\section*{The hydrogen-atom ratio that maximises methyl}

Five gas species each carry one carbon atom: CH$_4$, CH$_3$, CH$_2$, CH and C. Label them by $n$, the number of hydrogens removed from methane, so that species $n$ is CH$_{4-n}$ with $n=0,1,2,3,4$. Hydrogen atoms move carbon along this ladder by abstraction,
\begin{equation}
\mathrm{CH}_{5-j}+\mathrm{H}\rightleftharpoons \mathrm{CH}_{4-j}+\mathrm{H_2},\qquad j=1,2,3,4 .
\label{eq:steps}
\end{equation}
The premises for all problems are these. The gas is ideal, with one temperature $T$ for all neutral species. All four steps are at equilibrium. The total concentration $C$ of the five species is fixed. The ratio
\begin{equation}
x=\frac{[\mathrm H]}{[\mathrm{H_2}]}
\end{equation}
is a free control variable, so the reaction $2\mathrm H\rightleftharpoons\mathrm{H_2}$ is not required to be at equilibrium. Square brackets denote concentrations. Cover each solution, and at every \emph{Predict} write down your answer before reading on.

\subsection*{Problem 1. Populate the ladder}

Let $K_j$ be the equilibrium constant of step $j$ in \eqref{eq:steps}, written from left to right. Express the fraction $f_n=[\mathrm{CH}_{4-n}]/C$ through $x$ and the $K_j$.

\paragraph{Solution.} Equilibrium of step $j$ means
\begin{equation}
K_j=\frac{[\mathrm{CH}_{4-j}]\,[\mathrm{H_2}]}{[\mathrm{CH}_{5-j}]\,[\mathrm{H}]}
\quad\Longrightarrow\quad
\frac{[\mathrm{CH}_{4-j}]}{[\mathrm{CH}_{5-j}]}=K_j\,x .
\end{equation}
Each side of the reaction has two particles, so $K_j$ has no unit.

\emph{Predict: which power of $x$ connects CH$_2$ to CH$_4$?}

Two steps lie between them, and each contributes one factor $x$. The power is therefore 2, and in general
\begin{equation}
[\mathrm{CH}_{4-n}]=[\mathrm{CH_4}]\,\beta_n x^n,\qquad \beta_0=1,\quad \beta_n=K_1K_2\cdots K_n .
\end{equation}
Division by the sum over all five species removes $[\mathrm{CH_4}]$:
\begin{equation}
f_n=\frac{\beta_n x^n}{Z},\qquad Z(x)=\sum_{n=0}^{4}\beta_n x^n .
\label{eq:fn}
\end{equation}
The fractions depend on $T$ through the $\beta_n$ and on $x$, but not on $C$. With $C$ fixed, the methyl concentration $Cf_1$ and the methyl fraction $f_1$ peak at the same $x$.

\subsection*{Problem 2. A short ladder first}

Keep CH$_4$, CH$_3$ and CH$_2$ alone. Find the $x$ that maximises the methyl fraction, and the value of the maximum.

\paragraph{Solution.} Divide numerator and denominator of $f_1$ by $K_1x$:
\begin{equation}
f_1=\frac{K_1x}{1+K_1x+K_1K_2x^2}=\frac{1}{1+\dfrac{1}{K_1x}+K_2x}.
\end{equation}

\emph{Predict: one variable term in the denominator falls with $x$ and the other rises. Where is their sum smallest?}

Their product is $K_2/K_1$, which does not depend on $x$. Two positive terms with a fixed product have the smallest sum when they are equal, so
\begin{equation}
x_{3}=\frac{1}{\sqrt{K_1K_2}},\qquad f_1(x_3)=\frac{1}{1+2\sqrt{K_2/K_1}} .
\label{eq:short}
\end{equation}
At this point $\beta_2x^2=1$, which says that $[\mathrm{CH_2}]=[\mathrm{CH_4}]$. For every molecule with no hydrogen removed there is one with two removed, and the rest have one removed. The mean number removed is 1. The next problems decide whether the equality of CH$_2$ and CH$_4$ or the mean of 1 carries over to the full ladder.

\subsection*{Problem 3. The slope of any fraction}

Return to five species. Define the mean number of hydrogens removed per carbon,
\begin{equation}
\langle n\rangle=\sum_{n=0}^{4} n f_n .
\end{equation}
Show that the logarithmic slope of each fraction is fixed by $\langle n\rangle$.

\paragraph{Solution.} Take the logarithm of \eqref{eq:fn} for species $m$:
\begin{equation}
\ln f_m=\ln\beta_m+m\ln x-\ln Z .
\end{equation}
At fixed $T$ the first term is constant, and the second has slope $m$ with respect to $\ln x$.

\emph{Predict: what is the slope of $\ln Z$?}

Since $x\,\mathrm d(x^n)/\mathrm dx=n x^n$, differentiation places a factor $n$ in front of each term of $Z$:
\begin{equation}
\frac{\mathrm d\ln Z}{\mathrm d\ln x}=\frac{1}{Z}\sum_{n=0}^{4} n\beta_nx^n=\langle n\rangle .
\end{equation}
Therefore
\begin{equation}
\frac{\mathrm d\ln f_m}{\mathrm d\ln x}=m-\langle n\rangle .
\label{eq:slope}
\end{equation}
A species gains share while the average carbon has lost fewer hydrogens than that species has, and loses share afterwards. For methyl, $m=1$, and the slope vanishes when
\begin{equation}
\langle n\rangle=1 .
\label{eq:cond}
\end{equation}
The average carbon then carries three hydrogens: the mean composition of the pool is that of methyl itself.

\subsection*{Problem 4. One peak or several?}

Condition \eqref{eq:cond} marks a stationary point. Show that it is met at one value of $x$, and that this value gives the global maximum of $f_1$.

\paragraph{Solution.} Look at the two ends of the range. As $x\to0$, the term $n=0$ dominates $Z$ and $\langle n\rangle\to0$. As $x\to\infty$, the term $n=4$ dominates and $\langle n\rangle\to4$. Since $\langle n\rangle$ is continuous, it passes through 1 at least once.

\emph{Predict: can $\langle n\rangle$ turn back on its way from 0 to 4?}

Differentiate the mean, using \eqref{eq:slope} in the form $\mathrm df_n/\mathrm d\ln x=f_n(n-\langle n\rangle)$:
\begin{equation}
\frac{\mathrm d\langle n\rangle}{\mathrm d\ln x}=\sum_{n=0}^{4} n f_n\,(n-\langle n\rangle)=\langle n^2\rangle-\langle n\rangle^2=\sigma^2 .
\label{eq:var}
\end{equation}
This is the variance of $n$ over the carbon pool. It is positive, because all five fractions are positive for finite $x>0$ and $n$ differs between species. The mean rises steadily and cannot turn back, so it equals 1 at a single ratio $x^*$. Below $x^*$ the slope $1-\langle n\rangle$ of $\ln f_1$ is positive, and above $x^*$ it is negative. Hence $x^*$ is the global maximum.

\subsection*{Problem 5. An equation for the optimum}

Turn $\langle n\rangle=1$ into a polynomial equation for $x^*$, and enclose its root between two bounds that need no iteration.

\paragraph{Solution.} The fractions sum to 1, so the condition reads $\sum_n(n-1)f_n=0$.

\emph{Predict: which species drops out of this sum?}

Methyl does, because its factor $n-1$ is zero. What remains is
\begin{equation}
f_0=f_2+2f_3+3f_4 ,
\label{eq:balance}
\end{equation}
and multiplication by $Z$ gives
\begin{equation}
\beta_2x^{2}+2\beta_3x^{3}+3\beta_4x^{4}=1\qquad\text{at }x=x^* .
\label{eq:poly}
\end{equation}
Equation \eqref{eq:balance} settles the question left by Problem 2. The mean of 1 carries over, while the equality of CH$_2$ and CH$_4$ does not: in the full ladder CH$_4$ exceeds CH$_2$ at the methyl peak, by $2f_3+3f_4$.

For the bounds, note that the three terms of \eqref{eq:poly} are positive and sum to 1. Each is below 1, so
\begin{equation}
x^*<x_{\rm hi}=\min\left\{\beta_2^{-1/2},\;(2\beta_3)^{-1/3},\;(3\beta_4)^{-1/4}\right\}.
\label{eq:hi}
\end{equation}
The largest of them is at least $1/3$, so
\begin{equation}
x^*\ge x_{\rm lo}=\min\left\{(3\beta_2)^{-1/2},\;(6\beta_3)^{-1/3},\;(9\beta_4)^{-1/4}\right\}.
\label{eq:lo}
\end{equation}
The left side of \eqref{eq:poly} increases with $x$, so bisection between these bounds converges to $x^*$. The first entry in \eqref{eq:hi} is the short-ladder optimum $x_3$; adding CH and C to the ladder therefore lowers the optimum ratio.

\subsection*{Problem 6. Which equilibrium constant matters most?}

Suppose one constant $K_j$ changes slightly while the others stay fixed. Find the relative shift of $x^*$.

\paragraph{Solution.} A change of $K_j$ scales every $\beta_n$ with $n\ge j$ by the same factor. Take the differential of \eqref{eq:poly} and divide by $Z$:
\begin{equation}
\mathrm d\ln K_j\sum_{n\ge \max(j,2)}(n-1)f_n+\mathrm d\ln x^*\sum_{n=2}^{4}n(n-1)f_n=0 .
\end{equation}
The second sum is $\langle n^2\rangle-\langle n\rangle$. At the optimum $\langle n\rangle=1=\langle n\rangle^2$, so this sum equals the variance $\sigma^2$ of \eqref{eq:var}. Hence
\begin{equation}
\frac{\partial\ln x^*}{\partial\ln K_j}=-\frac{S_j}{\sigma^2},\qquad S_j=\sum_{n\ge\max(j,2)}(n-1)f_n .
\label{eq:sens}
\end{equation}

\emph{Predict: step 1 makes methyl and step 2 destroys it. Do $K_1$ and $K_2$ shift the optimum in opposite directions?}

They do not. For $j=1$ and $j=2$ the sum $S_j$ has the same terms, and by \eqref{eq:balance} both equal $f_0$. A larger $K_1$ or a larger $K_2$ lowers $x^*$ equally. The reason is visible in \eqref{eq:poly}: $K_1$ and $K_2$ enter through their product alone. For $j=3$ and $j=4$ positive terms are lost one after the other, so $S_1=S_2>S_3>S_4$.

The two constants do act oppositely on the height of the peak. At fixed $x$, $\partial\ln f_1/\partial\ln K_1=f_0$, since $K_1$ multiplies every term of $Z$ except the first. Likewise $\partial\ln f_1/\partial\ln K_2=-(f_2+f_3+f_4)$. At the peak the shift of $x^*$ adds nothing to first order, because the slope of $f_1$ is zero there.

\subsection*{Problem 7. A microwave plasma core at 3000 K}

Apply the result to a model plasma core with neutral-gas temperature $T=3000$~K. The four steps have the assumed standard reaction enthalpies $\Delta H_j$ and entropies $\Delta S_j$ at this temperature listed below, for the direction from left to right in \eqref{eq:steps}.

\begin{center}
\begin{tabular}{lcc}
\hline
Step & $\Delta H_j$ (kJ/mol) & $\Delta S_j$ (J/(mol K))\\
\hline
$j=1$: CH$_4\to$ CH$_3$ & $5$ & $25$\\
$j=2$: CH$_3\to$ CH$_2$ & $25$ & $15$\\
$j=3$: CH$_2\to$ CH & $-10$ & $5$\\
$j=4$: CH $\to$ C & $-95$ & $-10$\\
\hline
\end{tabular}
\end{center}

Find the optimum ratio, the methyl fraction there, and the loss when the ratio is off by a factor of two.

\paragraph{Solution.} The constants follow from
\begin{equation}
K_j=\exp\left(\frac{\Delta S_j}{R}-\frac{\Delta H_j}{RT}\right),
\end{equation}
with $R$ the gas constant. They are $K_1=16.5$, $K_2=2.23$, $K_3=2.72$ and $K_4=13.5$. Their running products are $\beta_1=16.5$, $\beta_2=36.9$, $\beta_3=101$ and $\beta_4=1360$.

The bounds \eqref{eq:lo} and \eqref{eq:hi} give $x_{\rm lo}=0.0950$ and $x_{\rm hi}=0.125$. Solving \eqref{eq:poly} between them yields
\begin{equation}
x^*=\left(\frac{[\mathrm H]}{[\mathrm{H_2}]}\right)^{\!*}=0.101 .
\end{equation}
Among the particles H and H$_2$, the share of atoms is $x^*/(1+x^*)$, or 9.15 per cent.

\emph{Predict: at this ratio, is CH$_4$ or CH$_2$ the more abundant neighbour of methyl?}

By \eqref{eq:balance} it is CH$_4$. The fractions from \eqref{eq:fn} confirm it:

\begin{center}
\begin{tabular}{lccccc}
\hline
Species & CH$_4$ & CH$_3$ & CH$_2$ & CH & C\\
\hline
$n$ & 0 & 1 & 2 & 3 & 4\\
$f_n$ at $x^*$ & 0.305 & 0.508 & 0.114 & 0.0313 & 0.0427\\
\hline
\end{tabular}
\end{center}

The weighted sum $f_2+2f_3+3f_4$ is 0.305, equal to $f_0$, so the mean number of hydrogens removed is 1.

\emph{Predict: which way does $\langle n\rangle$ move when $x$ is halved, and what happens to methyl?}

At $x^*/2$ the mean falls to 0.561 and the methyl fraction to 0.428; the pool has shifted towards CH$_4$. At $2x^*$ the mean rises to 2.00 and the methyl fraction falls to 0.375; the pool has shifted towards the hydrogen-poor species. In this model, doubling the ratio costs more methyl than halving it.

Which species holds the most carbon as the ratio $x$ rises? The plot shows the five fractions of \eqref{eq:fn} at $T=3000$~K, with the assumed reaction enthalpies and entropies held fixed and a vertical line at $x^*$. The lead passes from CH$_4$ to CH$_3$ and then directly to C, while CH$_2$ and CH never become the most abundant species.

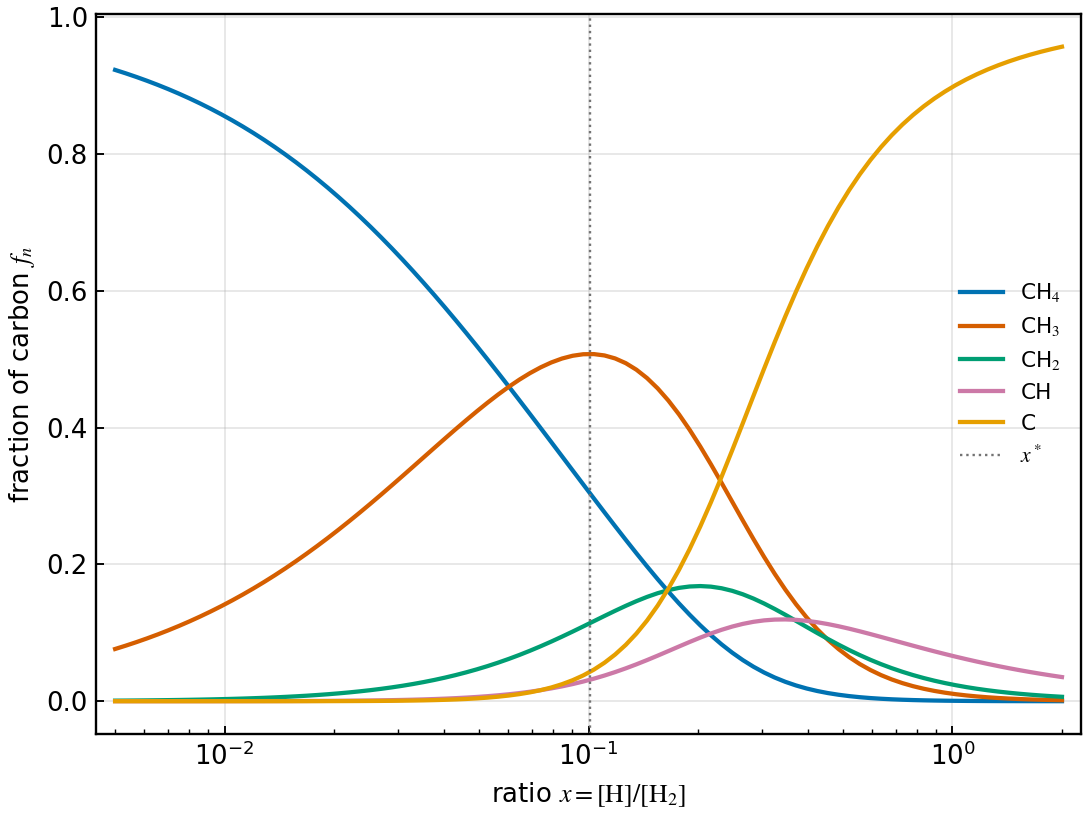

Equation \eqref{eq:sens} shows how the answer depends on the assumed data. The logarithmic sensitivity of $x^*$ is $-0.328$ for $K_1$ and for $K_2$, $-0.205$ for $K_3$ and $-0.138$ for $K_4$. To first order, a rise of $K_1$ by one per cent thus changes the optimum ratio by $-0.328$ per cent. The model core makes the largest methyl fraction, 0.508, at $[\mathrm H]/[\mathrm{H_2}]=0.101$, where the average carbon has lost one hydrogen.